\section*{Mean stress and interaction energy of dilatational inclusions}

\subsection*{Premises and conventions}

An unbounded solid obeys linear elasticity at small strain. It is homogeneous and isotropic, with Young's modulus $E>0$ and Poisson's ratio $\nu$, where $-1<\nu<1/2$. The Lam\'e constants and the bulk modulus are
\begin{equation}
\mu=\frac{E}{2(1+\nu)},\qquad
\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad
B=\lambda+\frac{2\mu}{3}=\frac{E}{3(1-2\nu)} .
\label{eq:moduli}
\end{equation}
Tension is positive, repeated indices are summed, and $\delta_{ij}$ is the unit tensor.

An inclusion is a bounded region $V$ with a piecewise smooth boundary, which may have edges and corners. Its moduli are those of the surroundings, and it is bonded to them. Cut free, it would take the uniform strain $e\,\delta_{ij}$ without stress, so $e>0$ describes an inclusion too large for its hole. Let $\chi(\mathbf x)$ be 1 in $V$ and 0 outside. The elastic strain is the total strain less the misfit strain, and Hooke's law reads
\begin{equation}
\sigma_{ij}=\lambda\,\partial_k u_k\,\delta_{ij}
+\mu(\partial_i u_j+\partial_j u_i)-3B e\chi\,\delta_{ij}.
\label{eq:hooke}
\end{equation}
There are no body forces and no remote load. The displacement $\mathbf u$ is continuous and tends to zero at infinity. Equilibrium, $\partial_j\sigma_{ij}=0$, is required in the sense of distributions on all of space. This includes the balance of tractions across the boundary of $V$ and excludes line forces at its edges.

The claim has two parts. The mean normal stress $\sigma_m=\sigma_{kk}/3$ is
\begin{equation}
\sigma_m=-\frac{2Ee}{3(1-\nu)}\,\chi(\mathbf x),
\label{eq:claim}
\end{equation}
whatever the shape of $V$, and two such inclusions without common volume have zero elastic interaction energy.

\subsection*{Displacement from a potential}

Try $u_i=\partial_i\varphi$. Equation~\eqref{eq:hooke} becomes
\begin{equation}
\sigma_{ij}=\lambda\,\nabla^2\varphi\,\delta_{ij}
+2\mu\,\partial_i\partial_j\varphi-3Be\chi\,\delta_{ij},
\label{eq:trial}
\end{equation}
and its divergence is
\begin{equation}
\partial_j\sigma_{ij}=\partial_i\left[(\lambda+2\mu)\nabla^2\varphi-3Be\chi\right].
\end{equation}
It vanishes if the bracket vanishes, that is, if
\begin{equation}
\nabla^2\varphi=\kappa e\chi,\qquad
\kappa=\frac{3B}{\lambda+2\mu}=\frac{1+\nu}{1-\nu}.
\label{eq:poisson}
\end{equation}
The last form follows from \eqref{eq:moduli}, because $3B=E/(1-2\nu)$ and $\lambda+2\mu=E(1-\nu)/[(1+\nu)(1-2\nu)]$.

Since $\nabla^2(1/|\mathbf x|)=-4\pi\delta(\mathbf x)$, a solution of \eqref{eq:poisson} is the Newtonian potential
\begin{equation}
\varphi(\mathbf x)=-\frac{\kappa e}{4\pi}\int_V\frac{d^3x'}{|\mathbf x-\mathbf x'|}.
\label{eq:newton}
\end{equation}
Its gradient is the convolution of a bounded function of bounded support with a locally integrable kernel. It is therefore continuous everywhere, and it falls off as $|\mathbf x|^{-2}$ at large distance. Both conditions on $\mathbf u$ are met.

This solution is unique. Let $\mathbf w$ be the difference of two displacement fields that satisfy the premises for the same $V$ and $e$. The misfit terms cancel, and
\begin{equation}
(\lambda+\mu)\,\partial_i\partial_k w_k+\mu\nabla^2 w_i=0
\label{eq:navier}
\end{equation}
on all of space. The divergence of \eqref{eq:navier} gives $(\lambda+2\mu)\nabla^2\partial_k w_k=0$, so $\partial_k w_k$ is harmonic. The Laplacian of \eqref{eq:navier} then gives $\nabla^2\nabla^2 w_i=0$. By Liouville's theorem for biharmonic functions, a bounded solution on all of space is constant. As $\mathbf w$ tends to zero at infinity, the constant is zero.

\subsection*{The mean stress}

By \eqref{eq:poisson}, $3Be\chi=(\lambda+2\mu)\nabla^2\varphi$. With this, \eqref{eq:trial} simplifies to
\begin{equation}
\sigma_{ij}=2\mu\left(\partial_i\partial_j\varphi-\delta_{ij}\nabla^2\varphi\right).
\label{eq:stress}
\end{equation}
The trace of the first term in the parentheses is $\nabla^2\varphi$, and that of the second is $-3\nabla^2\varphi$. Hence
\begin{equation}
\sigma_{kk}=-4\mu\nabla^2\varphi=-4\mu\kappa e\chi
=-\frac{2Ee}{1-\nu}\,\chi ,
\label{eq:trace}
\end{equation}
where $\mu\kappa=E/[2(1-\nu)]$ was used. Division by 3 gives \eqref{eq:claim}. The shape of $V$ enters the trace through $\chi$ alone: the mean stress is uniform inside and zero outside.

A sphere of radius $a$ gives an independent check. Its radial displacement is $Ar$ inside and $Aa^3/r^2$ outside. The radial stresses at the boundary are $3B(A-e)$ and $-4\mu A$. Their equality gives $A=\frac{3Be}{3B+4\mu}$. The stress inside is hydrostatic and equals
\begin{equation}
3B(A-e)=-\frac{12B\mu e}{3B+4\mu}=-\frac{2Ee}{3(1-\nu)},
\end{equation}
in agreement with \eqref{eq:claim}.

\subsection*{Elastic energy of one inclusion and of two}

The elastic energy is half the integral of stress times elastic strain,
\begin{equation}
W=\frac12\int\sigma_{ij}\left(\partial_i\partial_j\varphi-e\chi\,\delta_{ij}\right)d^3x .
\label{eq:energy}
\end{equation}
To evaluate the first term, consider two potentials $\varphi^{(1)}$ and $\varphi^{(2)}$ of the form \eqref{eq:newton}, which may also coincide. Denote Fourier transforms by a hat and the wave vector by $\mathbf k$. Equation~\eqref{eq:newton} gives $\hat\varphi=-\kappa e\hat\chi/k^2$, so the transform of $\partial_i\partial_j\varphi$ is $\kappa e\hat\chi\,k_ik_j/k^2$. It is square integrable because $\chi$ is. Since $k_ik_jk_ik_j=k^4$, Parseval's theorem yields
\begin{equation}
\int\partial_i\partial_j\varphi^{(1)}\,\partial_i\partial_j\varphi^{(2)}\,d^3x
=\int\nabla^2\varphi^{(1)}\,\nabla^2\varphi^{(2)}\,d^3x .
\label{eq:parseval}
\end{equation}
Combined with \eqref{eq:stress}, this means
\begin{equation}
\int\sigma^{(1)}_{ij}\,\partial_i\partial_j\varphi^{(2)}\,d^3x=0 .
\label{eq:virtual}
\end{equation}
The stress of one inclusion does no net work on the total strain of another, or on its own.

For a single inclusion of volume $|V|$, \eqref{eq:virtual} removes the first term of \eqref{eq:energy}, and \eqref{eq:trace} gives the second:
\begin{equation}
W=-\frac e2\int_V\sigma_{kk}\,d^3x=\frac{Ee^2}{1-\nu}\,|V| .
\label{eq:self}
\end{equation}
The self-energy depends on the volume and not on the shape.

Now let two inclusions $V_1$ and $V_2$ have misfits $e_1$ and $e_2$. The equations are linear, so stresses, displacements and misfit strains add. The interaction energy is the energy of the pair less the two self-energies. It consists of the cross terms in \eqref{eq:energy}. Those with $\partial_i\partial_j\varphi$ vanish by \eqref{eq:virtual}, which leaves
\begin{equation}
W_{12}=-\frac{e_2}{2}\int_{V_2}\sigma^{(1)}_{kk}\,d^3x
-\frac{e_1}{2}\int_{V_1}\sigma^{(2)}_{kk}\,d^3x
=\frac{2Ee_1e_2}{1-\nu}\,|V_1\cap V_2| .
\label{eq:interaction}
\end{equation}
If the two regions share no volume, then
\begin{equation}
W_{12}=0 .
\label{eq:zero}
\end{equation}
This holds for any shapes, sizes, orientations and signs of misfit. The energy of the pair does not change when one inclusion is placed elsewhere or turned, as long as the regions stay disjoint. There is thus no elastic driving force or torque between them.

\subsection*{Separate stress components for a rectangular line}

The stress outside an inclusion need not vanish, although its trace does. A line shaped as a rectangular block shows this in closed form. Let it occupy $|x|<a$, $|y|<b$, $|z|<l$.

For a point $\mathbf x$ off the boundary, write $\mathbf R=\mathbf x'-\mathbf x$. One derivative of \eqref{eq:newton} is turned into a surface integral by the divergence theorem, and the other acts on the kernel. With the outward normal $\mathbf n$,
\begin{equation}
\partial_i\partial_j\varphi=\frac{\kappa e}{4\pi}\oint_{\partial V}
\frac{n_iR_j}{R^3}\,dS' .
\label{eq:surface}
\end{equation}
For $i=j=x$, the two faces normal to $x$ contribute, and the integral is the signed solid angle $\Omega_x$ that they subtend at $\mathbf x$. A face counts as positive if its inner side is seen. The same holds for $y$ and $z$. The three angles add up to $4\pi$ inside the block and to zero outside, which is \eqref{eq:poisson} in geometric form. Equation~\eqref{eq:stress} becomes, without summation over $i$,
\begin{equation}
\sigma_{ii}=\frac{Ee}{1-\nu}\left(\frac{\Omega_i}{4\pi}-\chi\right),
\qquad i=x,y,z .
\label{eq:components}
\end{equation}

The solid angle of a rectangle with sides $p$ and $q$, seen from distance $d$ straight above one corner, is
\begin{equation}
\int_0^p\!\int_0^q\frac{d\;dy\,dz}{(d^2+y^2+z^2)^{3/2}}
=\arctan\frac{pq}{d\sqrt{d^2+p^2+q^2}} .
\label{eq:rectangle}
\end{equation}
To prove it, differentiate the right side with respect to $p$, which gives $qd/[(d^2+p^2)\sqrt{d^2+p^2+q^2}]$. A further derivative with respect to $q$ gives $d/(d^2+p^2+q^2)^{3/2}$, the integrand at the upper limits. Both sides vanish at $p=0$ and at $q=0$, so they are equal.

For a point $(s,0,0)$ with $s\neq\pm a$, define $\rho(u)=\sqrt{u^2+b^2+l^2}$ and
\begin{equation}
H_x(u)=\arctan\frac{bl}{u\rho(u)},\quad
H_y(u)=\arctan\frac{ul}{b\rho(u)},\quad
H_z(u)=\arctan\frac{ub}{l\rho(u)} .
\end{equation}
Each face is divided into rectangles with a corner at the foot of the perpendicular from the point, and parts beyond the face are subtracted. The signs follow because the three functions are odd in $u$. The result is
\begin{equation}
\Omega_i(s)=4\left[H_i(s+a)-H_i(s-a)\right].
\label{eq:omega}
\end{equation}
For $u>0$, the sum $H_x+H_y+H_z$ is the solid angle of three faces of a block seen from the opposite corner. They fill one octant, so the sum is $\pi/2$. For $u<0$ it is $-\pi/2$. Equation~\eqref{eq:omega} then gives $\sum_i\Omega_i=4\pi$ for $|s|<a$ and zero for $|s|>a$, as required.

\subsection*{Numerical illustration: aluminium lines in a silica-like matrix}

Two identical, parallel aluminium lines are embedded in an unbounded model matrix that stands for silica. Each is 400 nm wide along $x$, 600 nm high along $y$ and 4000 nm long along $z$. Their centres are 800 nm apart along $x$. The system is free of stress before it cools by 300 K, and it stays elastic.

The compiled stiffnesses of aluminium at room temperature (Blaschke) are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The model uses their average over all crystal orientations, which keeps the two invariants $C_{iijj}$ and $C_{ijij}$ of the stiffness tensor:
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
From $E=\frac{9B\mu}{3B+\mu}$ and $\nu=\frac{3B-2\mu}{2(3B+\mu)}$ follow $E=$ 70.7 GPa and $\nu=$ 0.345. The matrix is assigned the same moduli.

The linear expansion of aluminium is $\alpha_{\mathrm{Al}}=$ 23.1 ppm/K (293 K, Kaye and Laby Online). The matrix has the assumed expansion $\alpha_{\mathrm m}=$ 0.5 ppm/K. Moduli and expansions are held constant during cooling. A uniform strain $\alpha_{\mathrm m}\Delta T$ of the whole system causes no stress. Displacements are measured from that state, and the misfit is
\begin{equation}
e=(\alpha_{\mathrm{Al}}-\alpha_{\mathrm m})\,\Delta T ,
\end{equation}
with $\Delta T<0$. Its value is −0.678 \%. Equation~\eqref{eq:claim} gives a mean stress of 487 MPa throughout each line, which is tensile.

The table lists the normal stresses that one line produces at its own centre ($s=0$) and at the centre of the other line ($s$ equal to the distance of centres), from \eqref{eq:components} and \eqref{eq:omega}.

\begin{center}
\begin{tabular}{lrrrr}
Place & $\sigma_{xx}$ (MPa) & $\sigma_{yy}$ (MPa) & $\sigma_{zz}$ (MPa) & $\sigma_m$ (MPa)\\
\hline
own centre & 277.1 & 460.9 & 724.3 & 487.4\\
other centre & 42.5 & -37.0 & -5.5 & 0
\end{tabular}
\end{center}

At the other centre, the tension along $x$ is balanced by compression along $y$ and $z$. The neighbour therefore changes the separate normal stresses in a line but leaves its mean stress as it was. By \eqref{eq:self} each line has the self-energy 4.76 × 10⁻¹² J. By \eqref{eq:zero} the pair has twice this energy, 9.52 × 10⁻¹² J, at any spacing that keeps the lines apart. These values belong to the model with equal moduli and the assumed matrix expansion.

The distance $s$ from the centre of one line is varied along $x$ in the figure, which shows the stresses produced by that line alone, with its cross-section of 400 nm by 600 nm, its length of 4000 nm and the cooling by 300 K held fixed. The mean stress is constant inside and drops to zero at the side face, $s=$ 200 nm. There $\sigma_{xx}$ is continuous, whereas $\sigma_{yy}$ and $\sigma_{zz}$ jump from tension to compression, and outside the three components cancel in the mean.

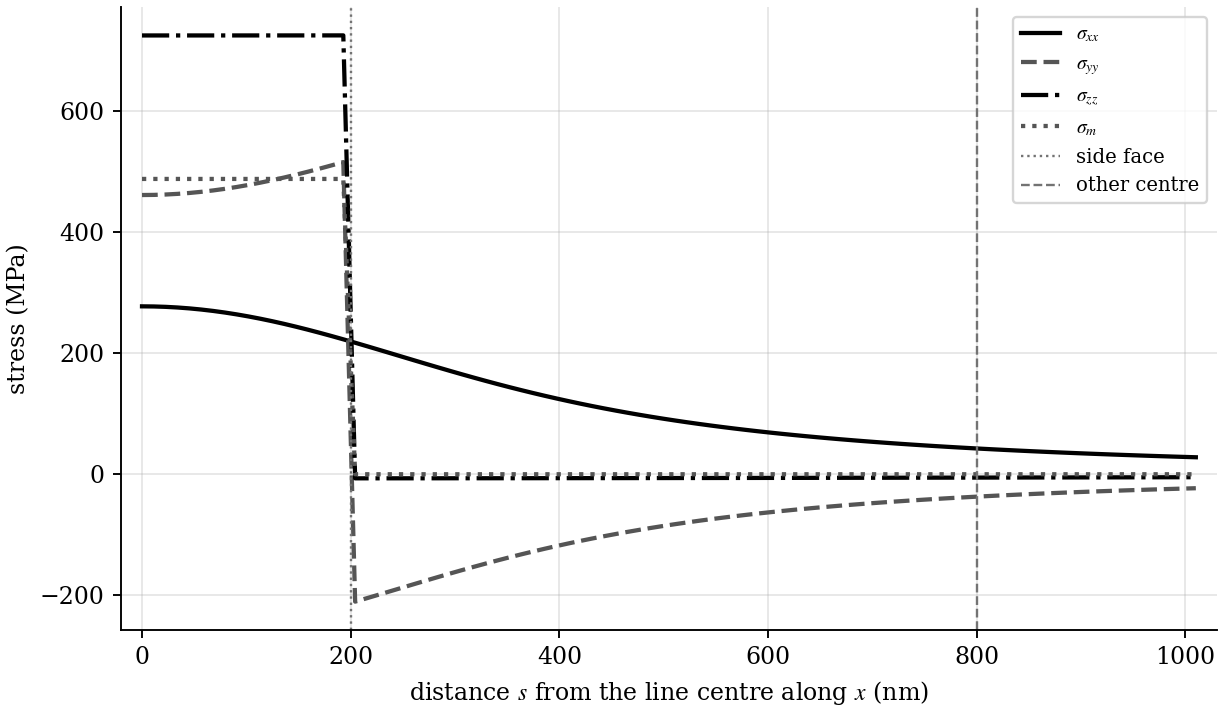

